# Thermal limits on linewidth and placement of a solvent-swollen line: response to six changes

## Question

A model of one line in a directed PS-*b*-P2VP pattern, swollen with solvent, has two edges running along $x$. They are displaced sideways from their mean positions by $h_1(x)$ and $h_2(x)$, both counted positive in the direction from edge 2 to edge 1. The width change and the centre shift are

$$w=h_1-h_2,\qquad c=\tfrac12(h_1+h_2).$$

With a prime for $d/dx$, the free energy of a configuration is

$$E=\int dx\left[\frac G2\left(h_1'^2+h_2'^2\right)+\frac{K_w}{2}w^2+\frac{K_p}{2}c^2\right].\tag{1}$$

Here $G$ is the stiffness of one edge (energy per length), $K_w$ is the width stiffness and $K_p$ is the pinning stiffness supplied by the guiding pattern (both energy per volume). All three are positive. The premises are:

- The line is in classical equilibrium at temperature $T$, with weight $e^{-E/k_BT}$, and Eq. (1) holds at all wavelengths and amplitudes.
- The line is infinitely long. Its guide is straight, and its surroundings are fixed and act through $K_w$ and $K_p$.
- Each edge moves as a whole through the height of the film, and all three coefficients are proportional to the dry film thickness.
- Solvent lowers the edge stiffness and both restoring stiffnesses. At polymer volume fraction $\phi$ they follow the assumed laws below, which include the change of film height on swelling.

$$G=G_0\,\phi^2,\qquad K_w=K_{w0}\,\phi,\qquad K_p=K_{p0}\,\phi^3.\tag{2}$$

The assumed dry values are $G_0$ = 500 meV/nm, $K_{w0}$ = 10 meV/nm³ and $K_{p0}$ = 1 meV/nm³. All numerical results therefore belong to the model and are not properties of the real copolymer.

The reference state has $T$ = 300 K and $\phi$ = 0.8. The standard deviations $\sigma_w$ and $\sigma_c$ of width and centre at a point must meet the tolerances $3\sigma_w\le b_w$ and $3\sigma_c\le b_c$, with $b_w$ = 2.4 nm and $b_c$ = 3 nm.

**Part 1.** Find $\sigma_w$, $\sigma_c$, their correlation lengths and the correlation coefficient $\rho$ of the two edges. Evaluate them in the reference state.

**Part 2.** Each change below starts from the reference state. Predict the sign and size of its effect by reasoning, then calculate it.

- (a) More solvent lowers $\phi$ to 0.6. Which tolerance is reached first?
- (b) A stronger guide multiplies $K_p$ by 4.
- (c) The temperature rises to 360 K at fixed $\phi$.
- (d) The dry film thickness is doubled.
- (e) $G$ is halved. Treat also the width and centre averaged over a length $\ell$ = 50 nm.
- (f) The edges become unequal, with stiffnesses $G(1+\delta)$ for edge 1 and $G(1-\delta)$ for edge 2, where $\delta$ = 0.5.

## Solution to Part 1

### Separating width and centre

Since $h_1=c+w/2$ and $h_2=c-w/2$,

$$h_1'^2+h_2'^2=2c'^2+\tfrac12w'^2,$$

with no cross term. Equation (1) is then the sum of two parts of the form

$$E_u=\int dx\left[\frac g2u'^2+\frac K2u^2\right],\tag{3}$$

with $(g,K)=(G/2,\,K_w)$ for $u=w$ and $(g,K)=(2G,\,K_p)$ for $u=c$. The two values of $g$ differ by a factor 4 because a centre shift moves each edge by the full amplitude and a width change moves each by half of it. The Boltzmann weight factorises, so $w$ and $c$ are statistically independent.

### Variance of one field

On a periodic line of length $L$, write $u=\sum_q u_qe^{iqx}$ with $u_{-q}=u_q^*$. Then $E_u=\tfrac L2\sum_q(K+gq^2)|u_q|^2$. Equipartition gives $k_BT/2$ to each real quadratic coordinate, and each pair $\pm q$ holds two of them. The spectrum is therefore

$$S(q)=L\langle|u_q|^2\rangle=\frac{k_BT}{K+gq^2}.\tag{4}$$

For $L\to\infty$ the sum over modes becomes an integral, which the poles at $q=\pm i/\xi$ evaluate:

$$\langle u(x)u(0)\rangle=\int_{-\infty}^{\infty}\frac{dq}{2\pi}S(q)e^{iqx}=\sigma^2e^{-|x|/\xi},$$

$$\xi=\sqrt{\frac gK},\qquad \sigma^2=\frac{k_BT}{2\sqrt{gK}}=\frac{k_BT}{2\xi K}.\tag{5}$$

The last form supplies the rule for reasoning in Part 2. The field at a point fluctuates like a single spring of constant $2\xi K$, which is the restoring stiffness collected over a length $2\xi$. The edge stiffness enters by setting how long a piece of the line has to move together.

### The two limits

Inserting the two pairs $(g,K)$ gives

$$\boxed{\sigma_w^2=\frac{k_BT}{\sqrt{2GK_w}},\qquad \sigma_c^2=\frac{k_BT}{2\sqrt{2GK_p}}}\tag{6}$$

$$\xi_w=\sqrt{\frac{G}{2K_w}},\qquad \xi_c=\sqrt{\frac{2G}{K_p}}.\tag{7}$$

Any further displacement that is independent of the thermal one adds its own variance, so Eq. (6) sets lower limits. The limits are separate: $K_p$ is absent from $\sigma_w$, and $K_w$ is absent from $\sigma_c$. Each standard deviation varies as the square root of the temperature and as the inverse fourth root of each of its two stiffnesses.

Because $\langle wc\rangle=0$, a single edge has the variance $\sigma_e^2=\sigma_c^2+\sigma_w^2/4$, and $\langle h_1h_2\rangle=\sigma_c^2-\sigma_w^2/4$. Their ratio is

$$\rho=\frac{\langle h_1h_2\rangle}{\sigma_e^2}=\frac{2\sqrt{K_w}-\sqrt{K_p}}{2\sqrt{K_w}+\sqrt{K_p}},\tag{8}$$

which contains neither $G$ nor $T$.

### Reference state

Equation (2) gives $G$ = 320 meV/nm, $K_w$ = 8 meV/nm³ and $K_p$ = 0.512 meV/nm³, and $k_BT$ = 25.9 meV.

| Quantity | Width | Centre |
|---|---|---|
| $\sigma$ (nm) | 0.601 | 0.845 |
| $3\sigma$ (nm) | 1.80 | 2.54 |
| Tolerance (nm) | 2.4 | 3 |
| $\xi$ (nm) | 4.47 | 35.4 |

Both tolerances are met. A single edge has $\sigma_e$ = 0.897 nm, and $\rho$ = 0.775. The positive sign means that the edges tend to move together. Below, the subscript $r$ marks a reference value.

## Solution to Part 2

### (a) More solvent

**Reasoning.** All three coefficients fall, so both standard deviations rise. By Eq. (2), $GK_w\propto\phi^3$ and $GK_p\propto\phi^5$, hence

$$\sigma_w\propto\phi^{-3/4},\qquad\sigma_c\propto\phi^{-5/4}.\tag{9}$$

Placement responds more strongly than width. The polymer fraction falls by a quarter, so a linear estimate gives relative increases of 18.75 % and 31.25 %. A negative power of $\phi$ is convex and lies above its tangent, so the full increases must exceed these estimates.

The correlation lengths move in opposite directions. The edge stiffness falls faster than $K_w$ and more slowly than $K_p$, which gives $\xi_w\propto\phi^{1/2}$ and $\xi_c\propto\phi^{-1/2}$. Since $K_p/K_w\propto\phi^2$ falls, $\rho$ rises.

**Calculation.** The coefficients become $G$ = 180 meV/nm, $K_w$ = 6 meV/nm³ and $K_p$ = 0.216 meV/nm³. Equation (6) gives $\sigma_w$ = 0.746 nm, up by 24.1 %, and $\sigma_c$ = 1.21 nm, up by 43.3 %. The length $\xi_w$ shrinks to 3.87 nm, $\xi_c$ grows to 40.8 nm, and $\rho$ = 0.827.

Setting $3\sigma=b$ in Eq. (9) gives the lowest polymer fraction that each tolerance allows:

$$\phi_w=\phi_r\left(\frac{3\sigma_{w,r}}{b_w}\right)^{4/3},\qquad\phi_c=\phi_r\left(\frac{3\sigma_{c,r}}{b_c}\right)^{4/5}.$$

The values are $\phi_w$ = 0.546 and $\phi_c$ = 0.699, so the placement tolerance is reached first as the line swells. The new state lies between the two thresholds. It passes on width, with $3\sigma_w$ = 2.24 nm, and fails on placement, with $3\sigma_c$ = 3.63 nm.

The ratio $3\sigma/b$ is plotted against $\phi$ for the width and the centre, at $T$ = 300 K with $b_w$ = 2.4 nm and $b_c$ = 3 nm; a tolerance is met where its curve does not exceed 1. As solvent lowers $\phi$, the centre curve climbs more steeply and crosses 1 at $\phi_c$ = 0.699, while the width curve does so only at $\phi_w$ = 0.546. Between the two marked fractions the line fails on placement alone.

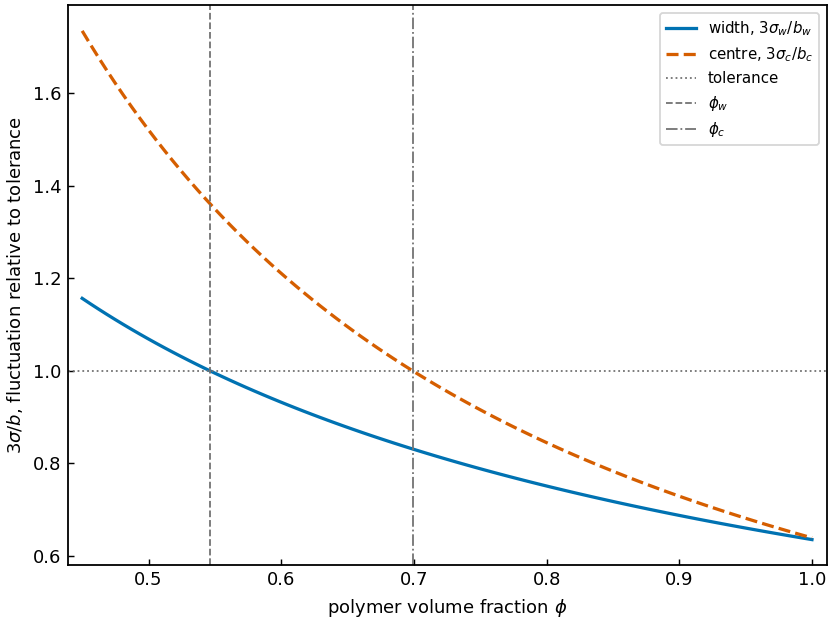

### (b) A stronger guide

**Reasoning.** The width part of the energy does not contain $K_p$, so $\sigma_w$ and $\xi_w$ stay as they were. For the centre, four times the stiffness acting on a fixed length would cut the variance to a quarter. The length is not fixed, however: $\xi_c$ halves, so the effective spring $2\xi_cK_p$ doubles and the variance halves. Thus $\sigma_c$ falls by a factor $\sqrt2$.

A single edge improves by a smaller fraction, because its width contribution remains. The common motion of the edges has been reduced while their opposed motion has not, so $\rho$ falls.

**Calculation.** The width keeps $\sigma_w$ = 0.601 nm. The centre has $\sigma_c$ = 0.598 nm, down by 29.3 %, and $\xi_c$ = 17.7 nm. The single edge has $\sigma_e$ = 0.669 nm, down by 25.4 %, and $\rho$ = 0.596. By Eq. (8) the correlation would vanish at $K_p=4K_w$, which is 62.5 times the reference pinning, and would be negative beyond that value.

The same law shows how to repair the line of part (a). Its pinning must be multiplied by at least $(3\sigma_c/b_c)^4$ = 2.15, with $\sigma_c$ taken in that more swollen state. No change of $K_p$ could repair a failure of the width tolerance.

### (c) A higher temperature

**Reasoning.** The weight of a configuration depends on $E/k_BT$, so the answer depends on how the coefficients of the free energy vary with temperature. Take three assumed cases.

1. All three coefficients are fixed. Then both standard deviations vary as $T^{1/2}$. The temperature rises by a fifth, so they rise by about a tenth. The correlation lengths do not change.
2. $K_w$ and $K_p$ are proportional to $T$, as for restoring forces of purely entropic origin, and $G$ is fixed. Then $\sigma^2\propto T/\sqrt T$, so both standard deviations vary as $T^{1/4}$ and rise by about half as much as in case 1.
3. All three coefficients are proportional to $T$. Then $E/k_BT$ is unchanged, and so is every equilibrium average of the edge positions.

In each case $K_p/K_w$ is fixed, so $\rho$ keeps its reference value.

**Calculation.** Case 1 gives $\sigma_w$ = 0.658 nm and $\sigma_c$ = 0.926 nm, both up by 9.54 %. Case 2 gives 0.629 nm and 0.884 nm, both up by 4.66 %. Case 3 gives no change. Both tolerances are met in all three cases.

### (d) A thicker film

**Reasoning.** Doubling the thickness doubles $G$, $K_w$ and $K_p$, and thus the energy of every configuration. In the Boltzmann weight this is equivalent to halving the temperature at fixed coefficients. Ratios of coefficients are unchanged, so $\xi_w$, $\xi_c$ and $\rho$ stay fixed. Each effective spring $2\xi K$ doubles, and both standard deviations fall by a factor $\sqrt2$.

**Calculation.** Equation (6) gives $\sigma_w$ = 0.425 nm and $\sigma_c$ = 0.598 nm, both down by 29.3 %.

Doubling the thickness improves placement as much as the fourfold pinning of part (b), because the thickness raises both coefficients under the square root. It also improves the width. The line of part (a) would meet its placement tolerance if its thickness were multiplied by at least $(3\sigma_c/b_c)^2$ = 1.47.

### (e) Softer edges

**Reasoning.** Halving $G$ at fixed $K_w$ and $K_p$ shortens both correlation lengths by a factor $\sqrt2$. Both effective springs weaken by that factor, so both standard deviations at a point rise by the factor $2^{1/4}$. Equation (8) shows that $\rho$ is unchanged.

The averages respond differently. By Eq. (4), $S(0)=k_BT/K$ does not contain $G$, and the relative gain of a mode is small when $|q|\xi\ll1$. Averaging over $\ell$ suppresses the modes with $|q|\gg1/\ell$. In the reference state $\ell/\xi_w$ = 11.2, so the modes that survive in the averaged width should hardly respond. For the centre $\ell/\xi_c$ = 1.41, so its average should keep a larger part of the response.

**Calculation.** At a point, $\sigma_w$ = 0.715 nm and $\sigma_c$ = 1.00 nm, both up by 18.9 %.

For the average $\bar u=\ell^{-1}\int_0^\ell u\,dx$, the double integral of the correlation function reduces to a single integral over the separation:

$$\langle\bar u^2\rangle=\frac{2\sigma^2}{\ell^2}\int_0^\ell(\ell-x)e^{-x/\xi}\,dx=\frac{k_BT}{K\ell}\left[1-\frac\xi\ell\left(1-e^{-\ell/\xi}\right)\right].\tag{10}$$

The bracket equals $1-\int_0^1e^{-y\ell/\xi}\,dy$. It is less than 1 and rises towards 1 as $\xi$ decreases. Softening the edges therefore raises the standard deviation of the average, but cannot take it above the ceiling $\sqrt{k_BT/(K\ell)}$.

| Standard deviation of the average | Width | Centre |
|---|---|---|
| Reference (nm) | 0.243 | 0.685 |
| $G$ halved (nm) | 0.246 | 0.757 |
| Ceiling (nm) | 0.254 | 1.00 |
| Increase (%) | 1.43 | 10.5 |

Both averages respond less than the values at a point. The averaged width responds least, because it already lies close to its ceiling.

### (f) Unequal edges

**Reasoning.** The gradient energy density becomes

$$\tfrac14Gw'^2+Gc'^2+G\delta\,w'c',$$

so width and centre are coupled. For $|\delta|<1$ the energy remains positive. Each mode $(w_q,c_q)$ has the stiffness matrix

$$M(q)=\begin{pmatrix}K_w+\tfrac12Gq^2&G\delta q^2\\ G\delta q^2&K_p+2Gq^2\end{pmatrix},$$

and equipartition gives the matrix of spectra as $k_BTM^{-1}$. Inverting $M$ shows that both diagonal spectra are those of Eq. (4) multiplied by

$$\frac{1}{1-\delta^2a_wa_c},\qquad a_u=\frac{q^2\xi_u^2}{1+q^2\xi_u^2},\tag{11}$$

with the reference correlation lengths. Since $0\le a_u<1$, both variances rise, whichever edge is the softer. The standard deviations rise by less than the factor $1/\eta$, where $\eta=\sqrt{1-\delta^2}$, which here means by less than 15.5 %.

The centre variance comes mainly from wavenumbers up to the order of $1/\xi_c$. There $a_w$ is small, because $\xi_w$ is much shorter than $\xi_c$, so the centre should respond less than the width. Finally, $\langle wc\rangle=\tfrac12(\langle h_1^2\rangle-\langle h_2^2\rangle)$. The softer edge 2 fluctuates more, so this covariance should be negative.

**Calculation.** The determinant is $\det M=p_4q^4+p_2q^2+p_0$, with

$$p_4=G^2\eta^2,\qquad p_2=G\left(2K_w+\tfrac12K_p\right),\qquad p_0=K_wK_p.$$

Because $p_2^2\ge4p_4p_0$, it factorises as $p_4(q^2+\alpha^2)(q^2+\beta^2)$ with positive $\alpha$ and $\beta$. These obey $\alpha\beta=\sqrt{p_0/p_4}$ and $\alpha+\beta=D/\sqrt{p_4}$, where

$$D=\sqrt{G\left(2K_w+\tfrac12K_p+2\eta\sqrt{K_wK_p}\right)}.$$

Partial fractions then give, for integrals over all $q$,

$$\int\frac{dq}{2\pi}\frac{1}{\det M}=\frac{1}{2D\sqrt{p_0}},\qquad\int\frac{dq}{2\pi}\frac{q^2}{\det M}=\frac{1}{2D\sqrt{p_4}}.$$

Applying these to the entries of $k_BTM^{-1}$ yields

$$\sigma_w^2=\frac{k_BT}{D}\left(\frac1\eta+\frac12\sqrt{\frac{K_p}{K_w}}\right),\qquad\sigma_c^2=\frac{k_BT}{D}\left(\frac1{4\eta}+\frac12\sqrt{\frac{K_w}{K_p}}\right),$$

$$\langle wc\rangle=-\frac{k_BT\,\delta}{2\eta D}.\tag{12}$$

At $\delta=0$, $D=\sqrt{G/2}\,(2\sqrt{K_w}+\sqrt{K_p})$, and Eq. (6) is recovered.

At $\delta$ = 0.5, $\sigma_w$ = 0.645 nm, up by 7.37 %, and $\sigma_c$ = 0.858 nm, up by 1.55 %. Both increases lie below the bound, and that of the centre is the smaller. The correlation coefficient of width and centre is $\langle wc\rangle/(\sigma_w\sigma_c)$ = −0.169.

The two edge variances are now $\sigma_c^2+\sigma_w^2/4\pm\langle wc\rangle$, with the upper sign for edge 1. Dividing $\langle h_1h_2\rangle=\sigma_c^2-\sigma_w^2/4$ by their geometric mean gives $\rho$ = 0.757.

The limits are no longer separate, since $\sigma_w$ now depends on $K_p$. Stronger pinning reduces $a_c$ in Eq. (11) and so reduces $\sigma_w$. Repeating change (b) on this line lowers $\sigma_w$ by 0.19 %, whereas for equal edges it had no effect.

### Collected responses

| Change | $\sigma_w$ (%) | $\sigma_c$ (%) | $\rho$ |
|---|---|---|---|
| Reference | 0 | 0 | 0.775 |
| (a) More solvent | +24.1 | +43.3 | 0.827 |
| (b) Pinning multiplied by 4 | 0 | −29.3 | 0.596 |
| (c) Warmer, coefficients fixed | +9.54 | +9.54 | 0.775 |
| (d) Thickness doubled | −29.3 | −29.3 | 0.775 |
| (e) Edge stiffness halved | +18.9 | +18.9 | 0.775 |
| (f) Unequal edges | +7.37 | +1.55 | 0.757 |

For equal edges, Eq. (6) gives $\sigma_w/\sigma_c=(4K_p/K_w)^{1/4}$. Changes (c), (d) and (e) leave $K_p/K_w$ fixed, so they scale both limits by a common factor. Changes (a) and (b) alter this ratio, so they move the two limits by different factors and change $\rho$.